\paragraph{What is claimed.}
A straight heater lies on an oxide film of thickness $h$ and thermal conductivity $\kappa$ and releases the power $p$ per unit length. The top of the film is adiabatic and the substrate below it is isothermal. At lateral distance $|x|$ from the heater the surface rise is
\begin{equation}
\Delta T(x,0)=\frac{p}{\pi\kappa}\,\ln\coth\frac{\pi|x|}{4h},
\label{eq:claim}
\end{equation}
and far away it falls as $\exp(-\pi|x|/2h)$. The notes below derive this, including the prefactor of the exponential and the rise at any depth.

\paragraph{Note 1. The premises as equations.}
Let $y$ be the depth below the surface, so that the film fills $0<y<h$, and let $\Delta T$ be the temperature minus that of the substrate. The heater is a line along the third axis, at $x=y=0$. It is long enough that nothing depends on the coordinate along it. The state is steady, $\kappa$ is uniform and independent of temperature, and all of $p$ enters the film. Then
\begin{equation}
\frac{\partial^2\Delta T}{\partial x^2}+\frac{\partial^2\Delta T}{\partial y^2}=0
\quad (0<y<h),
\label{eq:laplace}
\end{equation}
\begin{equation}
\left.\frac{\partial\Delta T}{\partial y}\right|_{y=0}=0\ (x\neq0),\qquad
\Delta T(x,h)=0,\qquad
\Delta T\to0\ \text{uniformly in } y \text{ as } |x|\to\infty .
\label{eq:bc}
\end{equation}
Away from the heater, $\Delta T$ is taken to be twice continuously differentiable up to the film's faces.

\paragraph{Note 2. Why the source carries $\pi$ and not $2\pi$.}
The heater sits on the boundary, so its heat spreads through a half circle. At a small distance $r=\sqrt{x^2+y^2}$ the radial flux density is $p/(\pi r)$. Setting this equal to $-\kappa\,\partial\Delta T/\partial r$ and integrating gives the source condition
\begin{equation}
\Delta T=-\frac{p}{\pi\kappa}\ln\frac{r}{h}+g(x,y),
\label{eq:source}
\end{equation}
where $g$ is continuously differentiable near the origin, including on the surface. A line buried in an unbounded medium would have $2\pi$ here, because its heat leaves through a full circle.

\paragraph{Note 3. Which modes fit the film.}
The functions
\begin{equation}
\varphi_n(y)=\cos k_ny,\qquad k_n=\frac{(2n+1)\pi}{2h},\qquad n=0,1,2,\dots
\label{eq:modes}
\end{equation}
have zero slope at $y=0$ and vanish at $y=h$. They are orthogonal, with $\int_0^h\varphi_n\varphi_m\,dy=(h/2)\,\delta_{nm}$. For fixed $x\neq0$, extend $\Delta T(x,y)$ evenly about $y=0$ and oddly about $y=h$. The extension has period $4h$, is continuous and is piecewise smooth, so its Fourier series converges to it. The two symmetries leave the terms $\cos k_ny$. Hence
\begin{equation}
\Delta T(x,y)=\sum_{n=0}^{\infty}a_n(x)\cos k_ny,\qquad
a_n(x)=\frac2h\int_0^h\Delta T(x,y)\cos k_ny\,dy .
\label{eq:expand}
\end{equation}

\paragraph{Note 4. How each mode decays sideways.}
For $x\neq0$, differentiate $a_n$ twice under the integral, replace $\partial_x^2\Delta T$ by $-\partial_y^2\Delta T$ and integrate by parts twice. The boundary terms contain $\partial_y\Delta T$ and $\sin k_ny$ at $y=0$, and $\cos k_ny$ and $\Delta T$ at $y=h$. All four vanish, so
\begin{equation}
a_n''(x)=k_n^2a_n(x).
\end{equation}
The condition at infinity removes the growing exponential on each side. The two remaining amplitudes agree because $a_n$ is continuous at $x=0$: near the origin $r\ge y$, so the logarithm in \eqref{eq:source} is bounded in size by $|\ln(y/h)|$, which is integrable, and the limit may be taken under the integral. Thus
\begin{equation}
a_n(x)=A_n\,e^{-k_n|x|}.
\label{eq:decay}
\end{equation}

\paragraph{Note 5. How the heater fixes the amplitudes.}
Apply Green's identity to $\varphi_n$ and $\Delta T$. Take the region $|x|<\varepsilon$, $0<y<h$, and remove a half disc of radius $\rho<\varepsilon$ around the heater. With outward normal derivative $\partial_\nu$,
\begin{equation}
\oint\left(\varphi_n\,\partial_\nu\Delta T-\Delta T\,\partial_\nu\varphi_n\right)ds
=k_n^2\iint\Delta T\,\varphi_n\,dx\,dy,
\label{eq:green}
\end{equation}
since $\Delta T$ is harmonic and $\varphi_n''=-k_n^2\varphi_n$. The boundary contributes as follows.
\begin{itemize}
\item The top and the bottom give zero, by \eqref{eq:bc} and \eqref{eq:modes}.
\item The two vertical sides give $(h/2)\,[a_n'(\varepsilon)-a_n'(-\varepsilon)]$, since $\varphi_n$ does not depend on $x$.
\item On the half circle the outward normal of the region points towards the heater. By \eqref{eq:source}, $\rho\,\partial_r\Delta T\to-p/(\pi\kappa)$ and $\varphi_n\to1$, so the first term tends to $+p/\kappa$. The second term is at most of order $\rho|\ln\rho|$ and tends to zero.
\end{itemize}
Let $\rho\to0$ and then $\varepsilon\to0$. The right side of \eqref{eq:green} vanishes because the logarithm is integrable, which leaves
\begin{equation}
a_n'(0^+)-a_n'(0^-)=-\frac{2p}{\kappa h}.
\end{equation}
From \eqref{eq:decay} the left side is $-2k_nA_n$. Therefore
\begin{equation}
A_n=\frac{p}{\kappa hk_n}=\frac{2p}{\pi\kappa\,(2n+1)} .
\label{eq:amp}
\end{equation}
Every coefficient is now determined, so the problem has at most one solution.

\paragraph{Note 6. Summing the series.}
Write
\begin{equation}
s=\frac{\pi|x|}{2h},\qquad \theta=\frac{\pi y}{2h},\qquad z=e^{-s+i\theta}.
\end{equation}
Then $k_n|x|=(2n+1)s$ and $k_ny=(2n+1)\theta$. For $x\neq0$ we have $|z|<1$, and the power series of the inverse hyperbolic tangent gives
\begin{equation}
\Delta T=\frac{2p}{\pi\kappa}\,\mathrm{Re}\sum_{n=0}^{\infty}\frac{z^{2n+1}}{2n+1}
=\frac{2p}{\pi\kappa}\,\mathrm{Re}\,\mathrm{artanh}\,z
=\frac{p}{\pi\kappa}\ln\left|\frac{1+z}{1-z}\right| .
\label{eq:series}
\end{equation}
Now $|1\pm z|^2=1\pm2e^{-s}\cos\theta+e^{-2s}=2e^{-s}(\cosh s\pm\cos\theta)$. The common factor cancels in the quotient, so
\begin{equation}
\Delta T(x,y)=\frac{p}{2\pi\kappa}\,
\ln\frac{\cosh(\pi x/2h)+\cos(\pi y/2h)}{\cosh(\pi x/2h)-\cos(\pi y/2h)} .
\label{eq:field}
\end{equation}
On the surface $\cos\theta=1$. The half-angle formulas $\cosh s+1=2\cosh^2(s/2)$ and $\cosh s-1=2\sinh^2(s/2)$ turn the quotient into $\coth^2(s/2)$. The square cancels the 2 in the denominator of the prefactor, and \eqref{eq:claim} follows.

\paragraph{Note 7. The formula does solve the problem.}
Notes 3 to 6 show what a solution must be. That \eqref{eq:field} is one can be checked directly.
\begin{itemize}
\item For $x>0$ it is the real part of an analytic function of $x-iy$, hence harmonic. It is even in $x$ and smooth across $x=0$ for $0<y<h$, so \eqref{eq:laplace} holds there too.
\item At $y=h$ the cosine vanishes and the logarithm is $\ln1=0$. At $y=0$ the $y$ derivative is proportional to $\sin\theta=0$. As $|x|\to\infty$ the quotient tends to 1 uniformly in $y$.
\item Near the heater, $\cosh s-\cos\theta=2\,|\sinh\frac{s+i\theta}{2}|^2$, which is $\frac12(s^2+\theta^2)$ times a smooth factor that tends to 1. With $s^2+\theta^2=(\pi r/2h)^2$ this gives
\end{itemize}
\begin{equation}
\Delta T=\frac{p}{\pi\kappa}\ln\frac{4h}{\pi r}+o(1)\qquad(r\to0),
\end{equation}
which is \eqref{eq:source} with $g(0,0)=(p/\pi\kappa)\ln(4/\pi)$.

\paragraph{Note 8. Where the heat goes.}
Differentiating \eqref{eq:field} at $y=h$ gives the flux density into the substrate,
\begin{equation}
-\kappa\left.\frac{\partial\Delta T}{\partial y}\right|_{y=h}
=\frac{p}{2h\cosh(\pi x/2h)} .
\label{eq:flux}
\end{equation}
Since $\int_{-\infty}^{\infty}du/\cosh u=\pi$, its integral over $x$ is $p$. The substrate takes up all the power, most densely under the heater. This is the screening: the heat that would have to flow sideways to warm a distant point is drained on the way.

\paragraph{Note 9. The far law with its prefactor.}
On the surface, \eqref{eq:series} reads
\begin{equation}
\Delta T(x,0)=\frac{2p}{\pi\kappa}\,e^{-s}\left(1+\frac{e^{-2s}}{3}+\frac{e^{-4s}}{5}+\cdots\right).
\end{equation}
The bracket exceeds 1 and is smaller than the geometric series $1/(1-e^{-2s})$. Both bounds tend to 1, so
\begin{equation}
\Delta T(x,0)\simeq\frac{2p}{\pi\kappa}\,\exp\left(-\frac{\pi|x|}{2h}\right)\qquad(|x|\gg h).
\label{eq:far}
\end{equation}
The decay length is $2h/\pi$. It contains neither $p$ nor $\kappa$: the film thickness sets the reach of the crosstalk, and $p/\kappa$ sets its size.

The far law \eqref{eq:far} lies below the full surface rise \eqref{eq:claim} close to the heater and merges with it farther out; at $|x|=h$ it is already only 1.5\,\% too low. Both are plotted in units of $p/(\pi\kappa)$ against $|x|/h$, so the curves hold for any $p$, $\kappa$ and $h$. On the logarithmic scale the exponential is a straight line, and the full result bends upwards from it towards the heater.

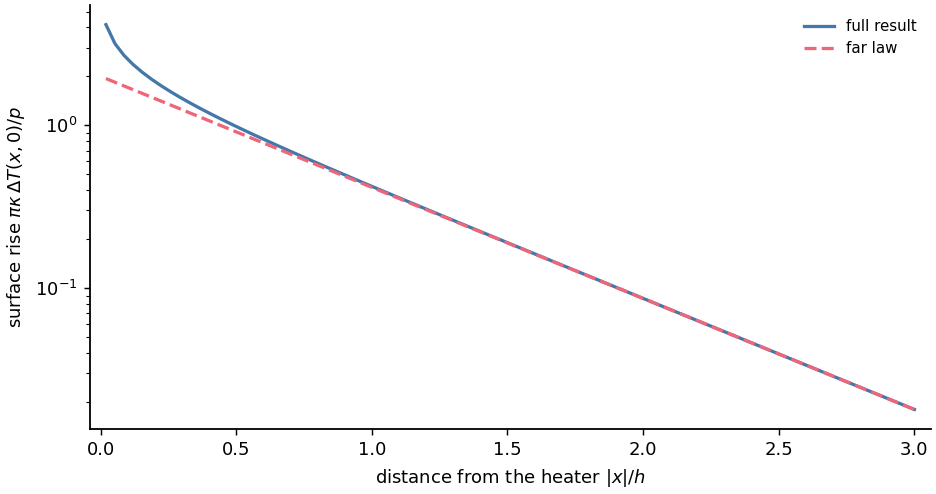

\paragraph{Note 10. Comparing a heater with its neighbour.}
Equation \eqref{eq:claim} diverges at $x=0$ because the heater has no width, so it gives no finite reference for a crosstalk ratio on the surface. At a depth $d$ with $0<d<h$ the rise under the heater is finite. Setting $x=0$ in \eqref{eq:field} and using the half-angle formulas for the cosine,
\begin{equation}
\Delta T(0,d)=\frac{p}{\pi\kappa}\ln\cot\frac{\pi d}{4h}.
\label{eq:own}
\end{equation}
For heaters at pitch $P$ the crosstalk ratio at that depth is
\begin{equation}
\chi=\frac{\Delta T(P,d)}{\Delta T(0,d)},
\label{eq:chi}
\end{equation}
from which $p/\kappa$ cancels. Equations \eqref{eq:laplace} to \eqref{eq:source} are linear, so the rises due to several heaters add, provided that an idle heater leaves the surface adiabatic.

\paragraph{Note 11. A phased array at 10 micrometre pitch.}
Consider a model array with $P=10\ \mu\mathrm{m}$, $h=3\ \mu\mathrm{m}$ and $p=100\ \mathrm{W/m}$ in each driven heater. The film has an assumed conductivity $\kappa=1.4\ \mathrm{W/(m\,K)}$. The waveguide cores are centred at depth $d=1\ \mu\mathrm{m}$ under the heaters and are given the conductivity of the film.

The temperature scale is $p/(\pi\kappa)=22.7\ \mathrm{K}$ and the decay length is $2h/\pi=1.91\ \mu\mathrm{m}$. With one heater driven, \eqref{eq:claim} gives the surface rise at the next heater,
\begin{equation}
\Delta T(P,0)=0.242\ \mathrm{K}.
\end{equation}
The far law \eqref{eq:far} falls short of this by a fraction 9.4 × 10⁻⁶. At core depth, \eqref{eq:own} gives $29.9\ \mathrm{K}$ under the driven heater and \eqref{eq:field} gives $0.210\ \mathrm{K}$ at the neighbouring core, so that
\begin{equation}
\chi=0.700\,\% .
\end{equation}
If eight heaters on each side of an idle one are driven, the surface rise at the idle heater is
\begin{equation}
2\sum_{m=1}^{8}\Delta T(mP,0)=0.487\ \mathrm{K},
\end{equation}
of which the two nearest heaters supply 99.47\,\%.